## Optomechanically induced transparency in a drum circuit

A superconducting microwave circuit whose capacitor has a movable drum as one plate has a resonance frequency that depends on the drum's position. A strong pump below the circuit resonance couples the two, and a weak probe at resonance then meets a narrow window in which the circuit's response to it is suppressed. The depth and width of this window, and the delay of a probe pulse inside it, follow from two coupled amplitude equations.

### Premises and conventions

Let $|a|^2$ be the number of photons in the circuit mode and $|b|^2$ the number of phonons in the drum mode, both treated as classical amplitudes. The circuit frequency is $\omega_c$ and the drum frequency $\Omega$. The frequency shift of the circuit is linear in the drum's displacement, so that

$$\frac{H}{\hbar}=\omega_c|a|^2+\Omega|b|^2-g_0|a|^2(b+b^*),$$

with equations of motion $\dot a=-i\,\partial(H/\hbar)/\partial a^*$ and $\dot b=-i\,\partial(H/\hbar)/\partial b^*$. All frequencies and rates are angular, and oscillations are written $e^{-i\omega t}$.

The energy decay rates are $\kappa$ for the circuit and $\gamma$ for the drum, so the amplitudes decay at $\kappa/2$ and $\gamma/2$. Of the circuit's loss, the part $\kappa_e=\eta\kappa$ goes into the single port through which it is driven. The incoming wave $s_{\rm in}$ is normalised so that $|s_{\rm in}|^2$ is a photon flux, and the outgoing wave is

$$s_{\rm out}=s_{\rm in}-\sqrt{\kappa_e}\,a .$$

The incoming wave consists of a pump at $\omega_p$ and a probe at $\omega_s=\omega_p+\nu$. In the frame rotating at $\omega_p$, with $\Delta=\omega_p-\omega_c$,

$$\dot a=\left(i\Delta-\tfrac{\kappa}{2}\right)a+ig_0a(b+b^*)+\sqrt{\kappa_e}\left(s_p+s\,e^{-i\nu t}\right),$$

$$\dot b=-\left(i\Omega+\tfrac{\gamma}{2}\right)b+ig_0|a|^2 .$$

The further premises are:

1. The probe is weak enough that terms of second order in $s$ can be dropped.
2. The sidebands are resolved: $\kappa,\gamma,g,|\delta|\ll\Omega$, and also $g^2\ll\Omega\gamma$, where $g$ and $\delta$ are defined below.
3. For the width of the window, the coupling is weak: $\gamma+4g^2/\kappa\ll\kappa$. This contains $\gamma\ll\kappa$.

### Linearisation about the pumped state

Without the probe there is a stationary state $\bar a,\bar b$. It obeys

$$\bar a=\frac{\sqrt{\kappa_e}\,s_p}{\kappa/2-i\Delta'},\qquad \Delta'=\Delta+2g_0\,{\rm Re}\,\bar b .$$

The static displacement of the drum thus replaces $\Delta$ by $\Delta'$, the pump's detuning from the shifted circuit resonance. The phase of $s_p$ is chosen so that $\bar a$ is real and positive, $\bar a=\sqrt{n}$, where $n$ is the number of pump photons in the circuit.

Put $a=\bar a+\alpha$ and $b=\bar b+\beta$. To first order, $|a|^2$ changes by $\bar a(\alpha+\alpha^*)$, and $a(b+b^*)$ changes by $2\alpha\,{\rm Re}\,\bar b+\bar a(\beta+\beta^*)$. With the pump-enhanced coupling

$$g=g_0\sqrt{n},$$

the deviations obey

$$\dot\alpha=\left(i\Delta'-\tfrac{\kappa}{2}\right)\alpha+ig(\beta+\beta^*)+\sqrt{\kappa_e}\,s\,e^{-i\nu t},$$

$$\dot\beta=-\left(i\Omega+\tfrac{\gamma}{2}\right)\beta+ig(\alpha+\alpha^*).$$

### Pump on the red sideband

The pump is set one drum frequency below the shifted circuit resonance, $\Delta'=-\Omega$. Write $\alpha=A\,e^{-i\Omega t}$ and $\beta=B\,e^{-i\Omega t}$, and let $\delta=\nu-\Omega$. Since $\nu=\omega_s-\omega_p$, this $\delta$ is the probe's detuning from the shifted circuit resonance. Then

$$\dot A=-\tfrac{\kappa}{2}A+igB+igB^*e^{2i\Omega t}+\sqrt{\kappa_e}\,s\,e^{-i\delta t},$$

$$\dot B=-\tfrac{\gamma}{2}B+igA+igA^*e^{2i\Omega t}.$$

The terms with $e^{2i\Omega t}$ produce small, fast parts of the amplitudes. To lowest order in $1/\Omega$, integration of the third term of the first equation gives

$$A_f=\frac{g}{2\Omega}B^*e^{2i\Omega t}.$$

Inserted in the last term of the second equation, it yields $i(g^2/2\Omega)B$. The same step with the roles exchanged yields $i(g^2/2\Omega)A$ in the first equation. Both resonances therefore move down by the same amount $g^2/2\Omega$. By premise 2 this shift is small compared with $\gamma/2$, and the fast terms are dropped:

$$\dot A=-\tfrac{\kappa}{2}A+igB+\sqrt{\kappa_e}\,s\,e^{-i\delta t},\qquad \dot B=-\tfrac{\gamma}{2}B+igA .$$

Free solutions proportional to $e^{\lambda t}$ satisfy

$$\lambda^2+\tfrac{\kappa+\gamma}{2}\lambda+\tfrac{\kappa\gamma}{4}+g^2=0 .$$

The coefficients of this quadratic are positive, so both roots have a negative real part. Transients decay, and what remains oscillates as $e^{-i\delta t}$.

### Depth of the window

For the remaining motion, replace $A$ and $B$ by $A\,e^{-i\delta t}$ and $B\,e^{-i\delta t}$ with constant amplitudes. The drum equation gives

$$B=\frac{igA}{\gamma/2-i\delta}.$$

Substitution in the circuit equation gives

$$A(\delta)=\frac{\sqrt{\kappa_e}\,s}{D(\delta)},\qquad D(\delta)=\frac{\kappa}{2}-i\delta+\frac{g^2}{\gamma/2-i\delta}.$$

Define the cooperativity

$$C=\frac{4g^2}{\kappa\gamma}.$$

At $\delta=0$ the last term of $D$ is $2g^2/\gamma=C\kappa/2$, so $D(0)=(1+C)\kappa/2$. Without coupling, the resonant amplitude is $A_0=2\sqrt{\kappa_e}\,s/\kappa$. Hence

$$\boxed{\frac{A(0)}{A_0}=\frac{1}{1+C}}$$

The reduction is an interference. The beat of pump and probe drives the drum, and the drum's motion scatters pump photons to the probe frequency. This contributes $igB=-C(\kappa/2)A$ to the circuit equation at $\delta=0$, in antiphase with the probe drive.

### Width of the window

In weak coupling, let

$$\Gamma=\gamma(1+C)=\gamma+\frac{4g^2}{\kappa}\ll\kappa .$$

For detunings of the order of $\Gamma$, the term $-i\delta$ next to $\kappa/2$ in $D$ is dropped, which leaves

$$D_w=\frac{\kappa}{2}+\frac{g^2}{\gamma/2-i\delta}.$$

The error can be bounded. The real part of $g^2/(\gamma/2-i\delta)$ is positive, so $|D_w|>\kappa/2$. Let $A_w=\sqrt{\kappa_e}\,s/D_w$. Then $A_w/A=D/D_w=1-i\delta/D_w$, and for $\delta\neq0$

$$\left|\frac{A_w}{A}-1\right|<\frac{2|\delta|}{\kappa}.$$

At $\delta=\pm\Gamma/2$ the bound equals $\Gamma/\kappa$, which is small by premise 3.

With $g^2=C\kappa\gamma/4$, the simplified amplitude is

$$\frac{A_w(\delta)}{A_0}=\frac{1}{1+\dfrac{C\gamma/2}{\gamma/2-i\delta}}=\frac{\gamma/2-i\delta}{\Gamma/2-i\delta}.$$

Its squared modulus, the relative probe energy in the circuit, is

$$\left|\frac{A_w}{A_0}\right|^2=\frac{\gamma^2/4+\delta^2}{\Gamma^2/4+\delta^2}
=1-\left[1-\frac{1}{(1+C)^2}\right]\frac{\Gamma^2/4}{\Gamma^2/4+\delta^2}.$$

The second form follows because the numerator equals the denominator minus $(\Gamma^2-\gamma^2)/4$, and $\gamma/\Gamma=1/(1+C)$. The dip is a Lorentzian. It falls to half its depth at $\delta=\pm\Gamma/2$, so its full width at half depth is

$$\boxed{\Gamma=\gamma(1+C)}$$

At fixed $\gamma$, a larger cooperativity thus makes the window both deeper and wider.

This growth of the window with $C$ is seen in the relative probe energy $|A/A_0|^2$, plotted with the complete $D(\delta)$ from the centre of the window outwards; negative detunings give the mirror image. The decay rates are held at the assumed values $\kappa/2\pi=$ 200 kHz and $\gamma/2\pi=$ 100 Hz, and $C$ is changed through $g$. As $C$ increases, the value at $\delta=0$ falls and the return towards 1 takes a larger detuning.

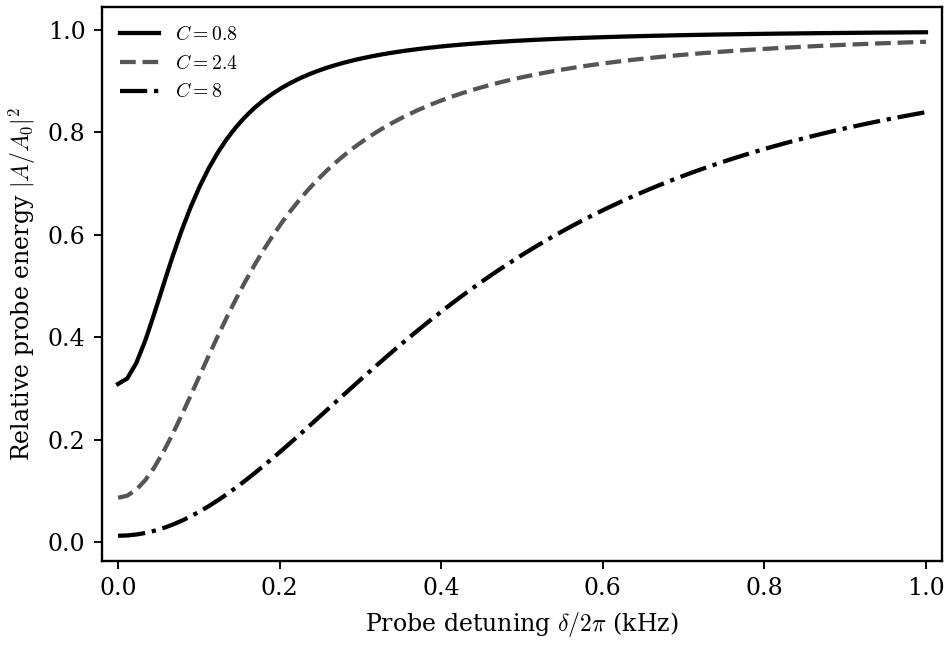

### Delay of a reflected pulse

The output relation gives the reflection coefficient of the probe,

$$r(\delta)=1-\frac{\eta\kappa}{D(\delta)},\qquad r(0)=1-\frac{2\eta}{1+C}=\frac{1+C-2\eta}{1+C}.$$

The delay needs the slope of $r$ at the centre. Differentiation of $D$, with $4g^2/\gamma^2=C\kappa/\gamma$, gives

$$D'(0)=-i+\frac{ig^2}{(\gamma/2)^2}=i\left(\frac{C\kappa}{\gamma}-1\right).$$

Since $r'=\eta\kappa D'/D^2$,

$$\frac{r'(0)}{r(0)}=i\tau,\qquad \tau=\frac{4\eta\,(C/\gamma-1/\kappa)}{(1+C)(1+C-2\eta)},$$

provided that $1+C\neq2\eta$. The logarithmic slope is purely imaginary, so to first order $r(\delta)=r(0)\,e^{i\tau\delta}$. A spectral component $e^{-i\delta t}$ of the probe leaves as $r(0)\,e^{-i\delta(t-\tau)}$. A pulse whose spectrum lies where this first-order form holds is therefore reflected with its envelope scaled by $|r(0)|$ and delayed by $\tau$. The delay is positive if $C\kappa>\gamma$ and $1+C>2\eta$.

Multiplication by the width gives

$$\Gamma\tau=\frac{4\eta\,(C-\gamma/\kappa)}{1+C-2\eta}.$$

For $C\gg1$ with premises 2 and 3 still satisfied, $\Gamma\tau\approx4\eta$, so at fixed $\eta$ a longer delay comes with a narrower window.

### Numerical illustration: a drum circuit as a delay line

Consider a model of an aluminium drum circuit, read out in reflection. The following parameters are assumed, and the results belong to this model:

| Quantity | Assumed value |
|---|---|
| Drum frequency $\Omega/2\pi$ | 10 MHz |
| Circuit decay rate $\kappa/2\pi$ | 200 kHz |
| Drum decay rate $\gamma/2\pi$ | 100 Hz |
| Single-photon coupling $g_0/2\pi$ | 200 Hz |
| Port fraction $\eta$ | 0.8 |

The pump is set so that the circuit holds $n=$ 1000 pump photons.

**Coupling and cooperativity.** The coupling is $g/2\pi=\sqrt{n}\,g_0/2\pi=$ 6.32 kHz, and the cooperativity is $C=4g^2/(\kappa\gamma)=$ 8.

**Premises.** The ratios that must be small are $\kappa/\Omega=$ 0.0200, $g^2/(\Omega\gamma)=$ 0.0400 and $\Gamma/\kappa=$ 0.00450.

**Window.** At its centre the probe amplitude in the circuit falls to $1/(1+C)=$ 0.111 of its value without coupling. The full width is $\Gamma/2\pi=$ 900 Hz. As a check, the detuning at which $|A/A_0|^2$ lies halfway between its central value and 1 can be found numerically with the complete $D(\delta)$. Twice this detuning, divided by $2\pi$, is 896 Hz, which differs from $\Gamma/2\pi$ by 0.41 %.

**Delay.** At the centre of the window the pulse is delayed by $\tau=$ 0.612 ms, and the fraction $|r(0)|^2=$ 0.676 of its power is reflected. With the coupling set to zero, the same formula gives a delay of 4.24 µs. The coupled drum lengthens the delay by a factor of 144.